Raster-grid ambiguity in ptychography: working notes

Conventions. I write r = (x, y) for a point in the object plane, P(r) for the complex probe, O(r) for the complex object and R_j for the known probe positions. The exit wave is a product,

ψ_j(r) = P(r − R_j) O(r),

and the detector records

I_j(q) = |Ψ_j(q)|², Ψ_j(q) = ∫ ψ_j(r) exp(−2πi q·r) d²r,

with q in cycles per length. My premises are full coherence, an object thin enough for the product to hold, a square-integrable probe and a bounded object. Both P and O are unknown. A prime marks a second candidate pair (P′, O′) that competes with the true one.

PROBLEM 1. Moving a factor from object to probe

All scan positions lie on a lattice with a common offset: R_j = R_0 + a_j, where a_j = n_j a₁ + m_j a₂ with integers n_j, m_j. Let f be continuous, without zeros, and periodic, f(r + a₁) = f(r + a₂) = f(r). Find the object O′ that belongs to P′(r) = P(r) f(r) if no diffraction pattern may change.

Solution. At position j the new probe brings in the factor f(r − R_j). Periodicity removes the lattice part of the shift:

f(r − R_j) = f(r − R_0 − a_j) = f(r − R_0).

The right side no longer depends on j, so a single object can cancel it for the whole scan:

O′(r) = O(r) / f(r − R_0).

Then

ψ′_j(r) = P(r − R_j) f(r − R_0) · O(r) / f(r − R_0) = ψ_j(r),

and I′_j = I_j for every j. The division is safe: |f| is continuous and positive on a closed lattice cell, so it has a positive minimum there, and O′ is bounded because O is.

Two consequences for my fits. Any misfit that compares measured with computed patterns gives both pairs the same score. Adding positions on the same lattice does not help, since the number of positions never entered.

From here on I put the origin at R_0, so that R_0 = 0 and O′ = O/f.

PROBLEM 2. Which factors can hide in this way?

Let P and O have no zeros, and let the scan contain the positions 0, a₁ and a₂. Take P′ = P f and O′ = O/g with f and g continuous and without zeros. Suppose the exit waves of the two pairs agree up to a constant phase factor c_j at each position, |c_j| = 1. Determine the form of f.

Solution. Dividing the two exit waves gives

f(r − R_j) = c_j g(r).

The position 0 gives f = c_0 g, so g is f up to a constant. The other two positions give

f(r − a₁) = (c₁/c_0) f(r), f(r − a₂) = (c₂/c_0) f(r).

Both prefactors have modulus 1. Because a₁ and a₂ are linearly independent, I can solve two linear equations for a vector k such that the prefactors are exp(−2πi k·a₁) and exp(−2πi k·a₂). Now define

F(r) = f(r) exp(−2πi k·r).

Shifting r by −a₁ multiplies f by exp(−2πi k·a₁) and the exponential by exp(+2πi k·a₁). The two cancel, and the same happens for a₂. So F is periodic, and

f(r) = exp(2πi k·r) F(r): a phase ramp times a lattice-periodic function.

The ramp has nothing to do with the lattice. For arbitrary positions, P′ = P exp(2πi k·r) and O′ = O exp(−2πi k·r) give

ψ′_j = exp(−2πi k·R_j) ψ_j,

which leaves |Ψ_j| unchanged. The periodic part F is what the lattice adds. I set k = 0 below and follow F.

PROBLEM 3. One position off the lattice

The lattice is square with step s. I add one position δ = (δ_x, δ_y) that is not a lattice point. Which periodic factors F still leave all exit waves unchanged up to constant phases?

Solution. By the argument of Problem 2 the new position demands F(r − δ) = c F(r) with |c| = 1. I expand

F(r) = Σ F_mn exp[2πi(mx + ny)/s]

and compare Fourier coefficients:

F_mn { exp[−2πi(mδ_x + nδ_y)/s] − c } = 0.

All harmonics present in F must therefore carry the same phase. For any two of them, with index differences Δm and Δn,

(Δm δ_x + Δn δ_y)/s must be an integer.

Two cases:

(a) δ = (s/4, s/4). The condition is that Δm + Δn is a multiple of 4. The harmonics (0, 0) and (1, 3) may coexist, and so may (0, 0) and (1, −1). The extra position thins out the family without emptying it.

(b) δ_x/s and δ_y/s are such that Δm δ_x/s + Δn δ_y/s is an integer for no integers other than Δm = Δn = 0. Then F has one harmonic, which is a phase ramp or a constant, and the lattice-specific freedom is gone.

This is a statement about exit waves. Different exit waves can still share their intensities, and Problem 6 contains such a case.

PROBLEM 4. What survives the exchange, and what a periodic object loses

Return to the pure lattice scan. (a) Find a combination of object values that no periodic f can alter. (b) Let the object itself have the lattice period and no zeros. What do the data look like, and which object can replace it?

Solution. (a) For a lattice vector a and O(r) ≠ 0,

O′(r + a)/O′(r) = [O(r + a)/O(r)] · [f(r)/f(r + a)] = O(r + a)/O(r).

The ratio between equivalent points of two cells is untouched.

(b) If O(r + a) = O(r), then

ψ_j(r) = P(r − R_j) O(r − R_j) = ψ_0(r − R_j).

A shifted wave has the transform Ψ_j(q) = exp(−2πi q·R_j) Ψ_0(q), so I_j = I_0. The whole scan repeats one pattern. Moreover O, if continuous, is now an admissible choice of f. Taking f = O gives

P′ = P O, O′ = 1.

A blank object under a structured probe reproduces every pattern. This agrees with (a): all the cell-to-cell ratios were 1 and remain 1.

PROBLEM 5. A memory array with cell pitch equal to the scan step

A model memory array has square cells of pitch 450 nm and is scanned on a square raster with the same step s = 450 nm, aligned with the cells. I measure its topography in reflection at normal incidence, with an assumed wavelength λ = 13.5 nm and uniform reflectivity. The model height is

h(x, y) = (H/4) [2 + cos(2πx/s) + cos(2πy/s)],

with an assumed peak-to-valley height H = 3 nm. Which heights fit the data? What happens to one cell that is taller than its neighbours by an assumed D = 0.5 nm?

Solution. With the time factor exp(−iωt), a surface raised by h shortens the optical path by 2h, so

O(r) = exp[−iK h(r)], K = 4π/λ.

The full height corresponds to a phase KH = 2.79 rad. This is less than 2π, so the height range is not folded by the phase period, which corresponds to λ/2 = 6.75 nm.

For any real number t the function

f_t(r) = exp[−iK t h(r)]

is continuous, has modulus 1 and has the period of the raster. Problem 1 therefore applies, and the exchanged object is

O′ = O/f_t = exp[−iK (1 − t) h(r)].

It describes a surface of the same shape with height (1 − t)H:

t = 0: 3 nm, the true array
t = 1/2: 1.50 nm
t = 1: 0 nm, a flat surface
t = 2: −3 nm, hills turned into pits

All four reproduce every pattern, and so does each value of t between them. The raster data contain no information that selects the common cell height.

Measuring the probe intensity in the sample plane does not help, because |P f_t| = |P|. Knowing the complex probe up to a constant factor does help, provided it has no zeros: P f_t = cP forces K t h(r) to be constant, and since h varies, t = 0.

Now the taller cell. I write its surface as h(r) + d(r), where d is smooth, confined to that cell, and has the peak value D. The same periodic f_t gives

h′(r) = (1 − t) h(r) + d(r).

The common height is scaled, while d keeps its full size. At the peak of d, the comparison with the equivalent point of a normal cell gives D = 0.5 nm, or 0.465 rad of phase, for every t. This is the ratio rule of Problem 4 in terms of height. The exchange preserves differences between cells and leaves open what all cells have in common.

PROBLEM 6. Breaking the tie with one displaced exposure

For the array without the taller cell, I add one exposure at δ = (s/4, s/4). The probe is an assumed Gaussian, P = exp[−(x² + y²)/w²], with assumed w = 400 nm. Does the new pattern distinguish the heights of Problem 5? Would δ = (s/2, s/2) do as well?

Solution. The exit wave of candidate t is a function of x times a function of y, apart from a constant phase. I set u = x − δ_x and b = KH/4 = πH/λ = 0.698. The probe carries the share t of the height phase and moves with u, while the object carries the share 1 − t and stays fixed. The x factor of Ψ has the modulus of

A_t(q) = ∫ exp(−u²/w²) exp{−ib [t cos(2πu/s) + (1 − t) cos(2πu/s + π/2)]} exp(−2πi q u) du.

The bracket is a single cosine, ρ cos(2πu/s + θ), with

ρ cos θ = t, ρ sin θ = 1 − t, ρ² = t² + (1 − t)².

The Jacobi–Anger series exp(−iz cos φ) = Σ (−i)ⁿ J_n(z) exp(inφ) and the Gaussian integral give

A_t(q) = √π w Σ (−i)ⁿ J_n(bρ) exp(inθ) exp[−π²w²(q − n/s)²].

I look halfway between two diffraction orders, at q = 1/(2s), where n = 0 and n = 1 have equal Gaussian weights and interfere. The next pair, n = −1 and n = 2, has a weight smaller by the factor exp(−2π²w²/s²) = 1.7 × 10⁻⁷, and I drop it and all higher pairs. Then |A_t|² is proportional to

S(t) = |J_0(bρ) − i J_1(bρ) exp(iθ)|²
= J_0(bρ)² + J_1(bρ)² + 2 J_0(bρ) J_1(bρ) (1 − t)/ρ.

The y factor is the same at q_y = 1/(2s). At the detector point q = (1/(2s), 1/(2s)), whose direction cosines along x and y are both λ/(2s) = 0.0150, the predicted intensity relative to that of the flat candidate is [S(t)/S(1)]²:

t = 0, height 3 nm: 2.74
t = 1/2, height 1.50 nm: 2.02
t = 1, height 0 nm: 1

These three candidates agreed on every raster pattern and now differ at one detector point. The quarter-step exposure tells them apart.

The half step fails for the pair I most want to separate. With δ = (s/2, s/2) the true array gives the x factor

∫ exp(−u²/w²) exp[+ib cos(2πu/s)] exp(−2πi q u) du,

since the cosine changes sign. The flat candidate, whose probe carries the whole phase, gives the same integral with −ib. The Gaussian and the cosine are even in u, so exp(−2πi q u) may be replaced by cos(2πqu), and the two integrals are complex conjugates. Their moduli agree at every q, and likewise for y. The exit waves differ, yet the true array and the flat surface produce the same additional pattern.

The half-step curve has the same value at height 0 and at the true height of 3 nm, while the quarter-step curve rises throughout the range shown. Plotted is the intensity at the detector point q = (1/(2s), 1/(2s)), relative to that of the flat candidate, against the candidate height (1 − t)H, with s = 450 nm, λ = 13.5 nm, w = 400 nm and the true H held fixed. The horizontal line is the raster itself, where every candidate gives the same intensity.

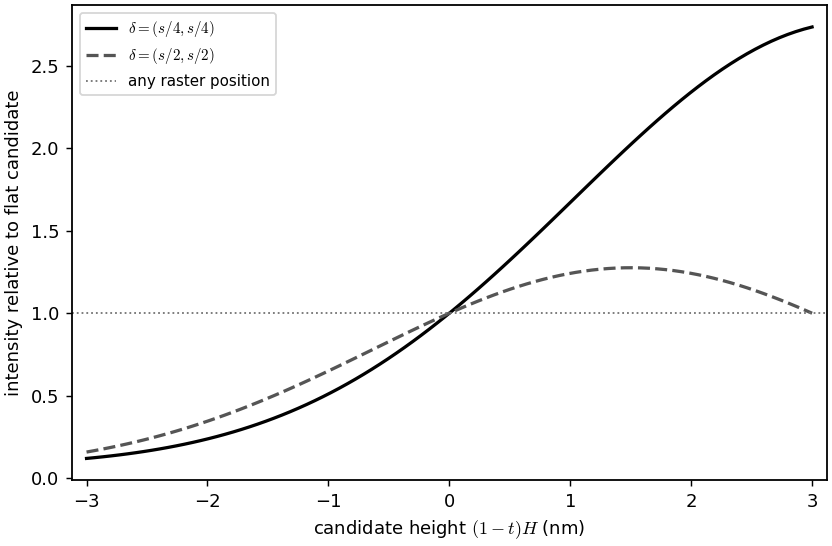

For this model my scan plan is therefore the raster at s = 450 nm plus an exposure displaced by 112 nm along both axes.